HAZE FROM A SURFACE WITH GAUSSIAN HEIGHT CORRELATION: A WRONG INTEGRAL AND ITS REPAIR

The attempt in section 2 is wrong, and so is its answer (W2). The premises of section 1 hold throughout. The correct result is (5).

1. Premises

Surface. The height h(x, y) has zero mean and is stationary and isotropic. Its correlation at lateral distance r is

  C(r) = s² exp(−r²/L²),

with s the rms height and L the 1/e correlation length.

Spectrum. Spatial frequencies (fx, fy) are in cycles per length, with magnitude f. Define

  S = ∫∫ C exp[−2πi(fx·x + fy·y)] dx dy.

The integral factorises. The x factor is √π L exp(−π²L²fx²), and the y factor has the same form. Hence

  S(f) = π s² L² exp(−π²L²f²).   (1)

The inverse transform at r = 0 gives the sum rule

  ∫∫ S dfx dfy = s².   (2)

Light. A plane wave of wavelength λ and unit amplitude arrives at normal incidence and lights an area much larger than L². The time factor is exp(−iωt). The surface is modelled as a scalar phase screen. A height h shortens the round trip by 2h, so the reflected field is ρ exp(−4πih/λ). R = |ρ|² is the reflectance of the flat surface.

Smoothness. Take g = (4πs/λ)² ≪ 1. To first order in h the field is ρ(1 − 4πih/λ). The first term is the specular beam, the second the scattered light.

Directions. A component of frequency f leaves at the polar angle θ given by sin θ = λf. It propagates for f < 1/λ.

Obliquity and polarisation factors are set to one: each propagating component carries power in proportion to its squared amplitude, with no further angular weight. The fraction of the incident power scattered into a cell of the frequency plane is then

  dH = R (4π/λ)² S(f) dfx dfy.   (3)

Wanted: the haze H, the scattered fraction collected between θ₁ and θ₂ over all azimuths. Write u = πLf = πL sin θ/λ, with u₁ and u₂ at the two edges.

Example. A model of a silicon wafer with L = 1 µm is lit at λ = 488 nm. The height s = 0.1 nm and the reflectance R = 0.4 are assumed, so the haze values are the model's. Then g = 6.63 × 10⁻⁶, Rg = 2.65 × 10⁻⁶ and πL/λ = 6.44. The collector spans 2° to 30° and is split at 10° into an inner and an outer channel.

2. The attempt (WRONG)

"The surface is isotropic, so S depends on the single variable f. The annulus runs from f₁ = sin θ₁/λ to f₂ = sin θ₂/λ. Add up the spectrum between these limits:"

  Hw = R (4π/λ)² ∫ S(f) df, from f₁ to f₂.   (W1, wrong)

Insert (1) and substitute df = du/(πL):

  Hw = Rg L ∫ exp(−u²) du, from u₁ to u₂,

  Hw = Rg (√π L/2) [erf u₂ − erf u₁].   (W2, wrong)

With all lengths entered in micrometres, the whole collector gets "haze = 1.76 × 10⁻⁶".

The answer passes several quick checks. It is positive, scales as s², vanishes for θ₁ = θ₂ and adds over adjacent annuli.

3. The symptom

Units give it away. Haze is a ratio of powers, hence a pure number. In (W2), R, g and the error functions are pure numbers, and a factor L is left over. So Hw is a length. The same surface and collector give

  1.76 × 10⁻⁶ with lengths in micrometres,
  0.00176 with lengths in nanometres,
  1.76 × 10⁻¹² with lengths in metres.

Two further checks confirm the fault.

Power budget. To order s² the mean reflected field is ρ(1 − g/2), so the specular beam carries R(1 − g). The squared modulus of the field is R at every point. The scattered components therefore share Rg, and any collector obeys H ≤ Rg, whatever L is. For the whole hemisphere (W2) gives

  Hw/(Rg) = (√π L/2) erf(πL/λ).

This grows without bound as L increases at fixed s and λ. In the example it equals 0.886 µm. Read as a bare number it lies below one, so working in micrometres hides the violation. In nanometres it reads 886.

Narrow cone. Take θ₁ = 0 and a small θ₂ = θ. Since S(0) is finite, (3) makes the collected power proportional to the solid angle πθ². But (W2) tends to Rg πL²θ/λ, linear in θ. The implied power per solid angle diverges as 1/θ.

4. The faulty line

The fault is in (W1); the integration after it is correct. S is a density per unit area of the frequency plane and has the dimension length⁴. Line (W1) replaces the area element dfx dfy by the line element df.

Put fx = f cos φ and fy = f sin φ. The Jacobian determinant is f, so

  dfx dfy = f df dφ.

Isotropy makes the integrand independent of φ, and the φ integral gives 2π. A ring of radius f and width df thus has the area 2πf df. The omitted factor 2πf is an inverse length, which accounts for the stray length in (W2). It vanishes at f = 0, which accounts for the failure in the narrow cone.

5. The mended derivation

Integrate (3) over the ring:

  H = R (4π/λ)² ∫ S(f) 2πf df, from f₁ to f₂.   (4)

With (1) and u = πLf,

  S(f) 2πf df = 2π²s²L² f exp(−π²L²f²) df = s² · 2u exp(−u²) du.

The antiderivative of 2u exp(−u²) is −exp(−u²). Hence

  H = R (4πs/λ)² [exp(−(πL sin θ₁/λ)²) − exp(−(πL sin θ₂/λ)²)].   (5)

This holds for the phase screen at normal incidence, to first order in g, with unit obliquity and polarisation factors and 0 ≤ θ₁ < θ₂ ≤ 90°.

Repeat the checks.

• Units: every factor in (5) is a pure number.

• Budget: the hemisphere receives Rg [1 − exp(−(πL/λ)²)], which is below Rg for every L. By (2), the remaining share exp(−(πL/λ)²) of the height variance lies at the non-propagating frequencies f > 1/λ. In the example that share is 1.0 × 10⁻¹⁸.

• Narrow cone: H tends to Rg (πLθ/λ)². The power per solid angle is finite and equals Rg πL²/λ².

The correct haze (5) and the wrong one (W2), read as a bare number, are compared in the figure in units of Rg, for a cone from θ₁ = 0 to θ₂ = θ with L = 1 µm and λ = 488 nm. The correct curve rises as θ² and levels off at the power budget, while the wrong curves rise only as θ and level off at a height set by the unit of length. In micrometres that height, 0.886, happens to lie near the correct one, but the slope in the narrow cone is wrong in any unit.

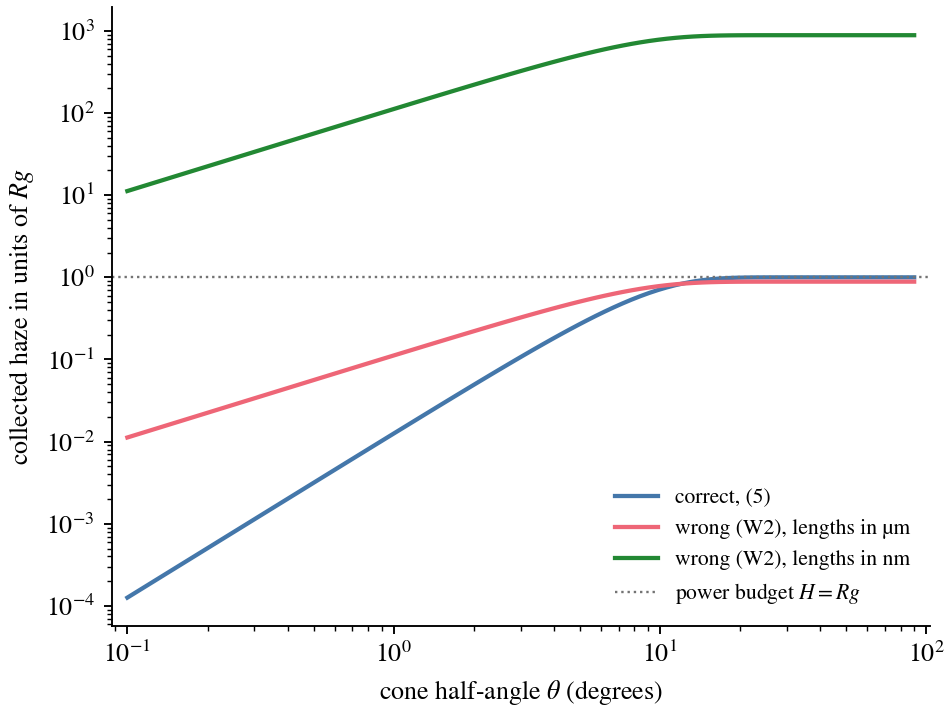

6. Size of the error

Divide (W1) by (4):

  Hw/H = 1/(2π⟨f⟩), with ⟨f⟩ = ∫ f S df / ∫ S df.   (6)

Both integrals run from f₁ to f₂, so the mean frequency ⟨f⟩ lies between these limits. The assumed s and R cancel in (6).

Inner channel, 2° to 10°:
  H = 1.76 × 10⁻⁶, Hw = 1.50 × 10⁻⁶ µm
  ⟨f⟩ = 0.187 µm⁻¹, Hw/H = 0.850 µm

Outer channel, 10° to 30°:
  H = 7.60 × 10⁻⁷, Hw = 2.68 × 10⁻⁷ µm
  ⟨f⟩ = 0.452 µm⁻¹, Hw/H = 0.352 µm

Whole collector, 2° to 30°:
  H = 2.52 × 10⁻⁶, Hw = 1.76 × 10⁻⁶ µm
  ⟨f⟩ = 0.227 µm⁻¹, Hw/H = 0.700 µm

Read as a bare number, the wrong haze of the whole collector is 30 % too low in micrometres. In nanometres it is too high by a factor of 700.

Effect on a roughness measurement. Suppose the true haze is inverted for s with (W2), lengths in micrometres. Both formulas scale as s², so the fitted height is s times the square root of H over the bare number Hw. The inner channel returns 0.108 nm and the outer channel 0.169 nm, for one surface with s = 0.1 nm.

Effect on the channel ratio. The ratio of outer to inner signal is independent of the unit of length:

  correct, from (5): 0.431
  wrong, from (W2): 0.179

By (6), the wrong ratio is the correct one times ⟨f⟩(inner)/⟨f⟩(outer) = 0.415, so it is 59 % too low. The outer channel lies at higher frequencies than the inner one, so this factor is below one for any L. No constant prefactor can therefore repair (W2): the weight 2πf has to stand inside the integral.